Early failure of a phase-change cell through percolating crystalline sites

The question

A phase-change memory cell is in its reset state when an amorphous region blocks the current between two electrodes. The state is lost when crystalline material bridges that region. This guide derives the probability F(t) that a cell has failed by time t, the form of F at early times, and the median time of the first failure among N cells. It then applies the results to a partial-reset state in which a single nucleus shorts the cell.

At each "Predict" line, stop and write down your answer before you read on.

Premises and conventions

A. The amorphous region contains M disjoint paths between the electrodes. Each path has m sites, and no site belongs to two paths. M and m are integers of at least 1.

B. At t = 0 every site is amorphous. Each site crystallises independently of all others, at a constant rate g per unit time, and then stays crystalline. A constant g implies a fixed temperature and no incubation time.

C. A cell fails at the moment when all m sites of any one path are crystalline. No other failure mechanism is included.

D. The N cells of an array are independent and share the same M, m and g.

The symbol ln is the natural logarithm, and x = gt is the dimensionless time.

Step 1. One site

Let p(t) be the probability that a given site is crystalline at time t. The site is still amorphous with probability 1 − p, and it then crystallises at rate g:

dp/dt = g(1 − p), p(0) = 0.

The solution is

p(t) = 1 − exp(−gt).  (1)

Substitution confirms it: the derivative is g exp(−gt), which equals g(1 − p), and p(0) = 0.

Predict: what is the probability that a whole path of m sites is crystalline?

Step 2. One path

A path is complete when its first site and its second site, and so on up to its m-th site, are all crystalline. The sites are independent, so the probabilities multiply:

P(path complete) = pᵐ.  (2)

Predict: the cell fails if at least one of M paths is complete. Would you add the M path probabilities, or work with survival?

Step 3. One cell

Adding the probabilities would count a cell with two complete paths twice. Survival avoids this, because the cell survives when every path is incomplete. The paths share no site, so they are independent, and each is incomplete with probability 1 − pᵐ. The survival probability is therefore

S(t) = (1 − pᵐ)ᴹ,  (3)

and the failure probability is its complement:

F(t) = 1 − [1 − (1 − exp(−gt))ᵐ]ᴹ.  (4)

Predict: for small gt, which power of t does F follow, and with what prefactor?

Step 4. The early tail

The tail follows from an upper and a lower bound on F.

First bound p. Equation (1) can be written as the integral of exp(−s) over s from 0 to x. In that range 1 − s ≤ exp(−s) ≤ 1, so integration gives

x − x²/2 ≤ p ≤ x.  (5)

Next bound F in terms of u = pᵐ. Since F = 1 − (1 − u)ᴹ, it is the integral of M(1 − v)ᴹ⁻¹ over v from 0 to u. For 0 ≤ v ≤ 1, Bernoulli's inequality gives 1 − (M − 1)v ≤ (1 − v)ᴹ⁻¹ ≤ 1. Integration gives

Mu − M(M − 1)u²/2 ≤ F ≤ Mu.  (6)

The term Mu is the sum of the path probabilities, and the subtracted term bounds the double counting met in Step 3.

Now combine the two. The upper bounds give F ≤ Mxᵐ at once. For the lower bound take 0 ≤ x ≤ 2, so that x/2 lies between 0 and 1. Bernoulli's inequality then gives

pᵐ ≥ xᵐ(1 − x/2)ᵐ ≥ xᵐ(1 − mx/2).

Insert this in the first term of (6), and insert u ≤ xᵐ in the subtracted term:

Mxᵐ[1 − mx/2 − (M − 1)xᵐ/2] ≤ F ≤ Mxᵐ.  (7)

Both correction terms in the bracket vanish as x → 0. Hence

F(t) ≈ M(gt)ᵐ when mgt ≪ 1 and M(gt)ᵐ ≪ 1.  (8)

In a plot of ln F against ln t, the early tail is a straight line of slope m. The number of paths M shifts the line upwards by ln M and leaves its slope unchanged.

The plot below shows F from (4) against gt on logarithmic axes for m = 1, 2 and 3, with an assumed M = 50 paths per cell, together with the tails M(gt)ᵐ from (8). At early times each curve follows its straight line, which is steeper for larger m. Later F bends away below the line and levels off towards 1.

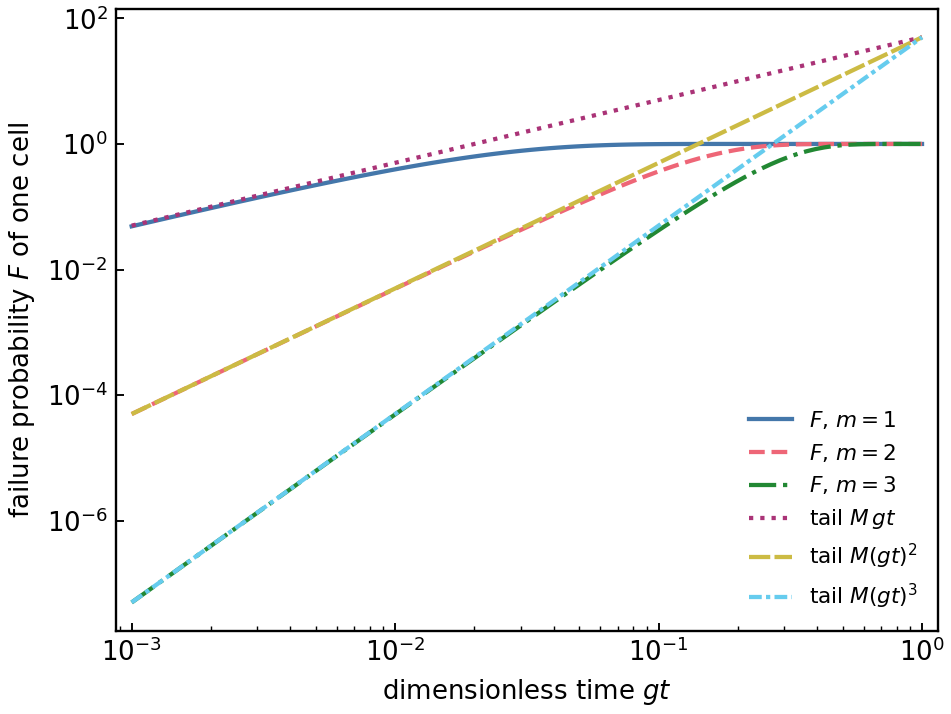

Predict: an array of N cells has had no failure by time t. How many paths must then be incomplete?

Step 5. The first failure among N cells

All NM paths of the array must be incomplete. The cells are independent, so the probability of no failure is

S(t)ᴺ = (1 − pᵐ)ᴺᴹ.  (9)

N and M enter through their product alone. With m and g fixed, doubling the number of cells has the same effect on the first failure as doubling the number of paths per cell.

The median first-failure time t₅ₘ, written t* from here on, is the time at which (9) equals 1/2. It is unique, because p rises continuously and strictly from 0 towards 1, so (9) falls strictly from 1 towards 0.

Set (9) equal to 1/2 and solve from the outside inwards. Taking the NM-th root gives

1 − pᵐ = 2^(−1/(NM)) = exp(−a), with a = ln 2/(NM).

Therefore p = [1 − exp(−a)]^(1/m). Equation (1) gives gt = −ln(1 − p), so

t* = −(1/g) ln{1 − [1 − exp(−a)]^(1/m)}.  (10)

Predict: how does t* scale when NM becomes large at fixed m?

Step 6. The scaling law

As NM grows, a tends to 0. Two limits are then needed:

[1 − exp(−a)]/a → 1 as a → 0,
−ln(1 − y)/y → 1 as y → 0.

Take y = [1 − exp(−a)]^(1/m). By the first limit, y/a^(1/m) → 1, so y also tends to 0. By the second limit, gt*/y → 1. The product of these two ratios is gt*/a^(1/m), which therefore tends to 1:

t* ≈ (1/g)[ln 2/(NM)]^(1/m) when [ln 2/(NM)]^(1/m) ≪ 1.  (11)

Thus t* scales as (NM)^(−1/m). Multiplying the number of cells by four divides t* by four for m = 1, and by two for m = 2 in the range of (11).

Predict: a cell has survived up to time t. For m = 1, is it more likely to fail in the next short interval than a fresh cell?

Step 7. What a single-site path changes

The failure rate of a cell that has survived so far is the hazard h = −d(ln S)/dt. From (3), ln S = M ln(1 − pᵐ). Differentiate and use dp/dt = g(1 − p):

h = M m g pᵐ⁻¹(1 − p)/(1 − pᵐ).

The denominator factors as 1 − pᵐ = (1 − p)(1 + p + … + pᵐ⁻¹). Cancelling 1 − p gives, for t > 0,

h = M m g pᵐ⁻¹/(1 + p + … + pᵐ⁻¹).  (12)

For m ≥ 2, divide numerator and denominator by pᵐ⁻¹. The numerator becomes Mmg, and the denominator becomes a sum of m terms, 1 + p⁻¹ + … + p⁻⁽ᵐ⁻¹⁾. Every term except the first falls as p rises, so h rises with time. It starts from 0 and tends to Mg as p → 1, where the denominator tends to m.

For m = 1, equation (12) reduces to h = Mg at all times. A surviving cell is then as likely to fail in the next short interval as a fresh one. The single-site cell starts at the hazard that cells with longer paths approach at late times.

The other results simplify in the same way. Putting m = 1 in (4) gives

F(t) = 1 − exp(−Mgt),  (13)

with the early tail F ≈ Mgt for Mgt ≪ 1. In (10) the power 1/m becomes 1, so the logarithm returns −a and

t* = ln 2/(NMg).  (14)

For m = 1 the scaling with 1/(NM) therefore holds at every N and M, with no large-number condition.

Numerical illustration: a partial-reset state with m = 1

Consider a model array of 10⁶ cells in a partial-reset state. The amorphous barrier of each cell is one site thick, so each site that crosses it is a complete path, and a single nucleus shorts the cell. Assume M = 50 such sites per cell and an assumed crystallisation rate g = 10⁻¹² s⁻¹ per site at the fixed storage temperature. The results belong to this model, and the storage time is t = 10⁴ s.

Predict: the failure probability of one cell is tiny if Mgt is tiny. Which product decides whether the array is likely to have lost a cell?

One cell. The exponent in (13) is Mgt = 5.00 × 10⁻⁷, which gives F = 5.00 × 10⁻⁷. By (7) with m = 1, the linear tail Mgt exceeds F by at most the fraction Mgt/2 = 2.50 × 10⁻⁷ of Mgt. The median lifetime of one cell, from (14) with N = 1, is 1.39 × 10¹⁰ s.

The array. The deciding product is NMgt = 0.500. From (9) with m = 1, the probability that at least one cell has failed by the storage time is

1 − exp(−NMgt) = 0.393.

The median first failure, from (14), is

t* = ln 2/(NMg) = 1.39 × 10⁴ s.

The storage time is shorter than t*, in agreement with an array failure probability below 1/2. The median first failure of the array comes earlier than the median lifetime of one cell by the factor N = 10⁶.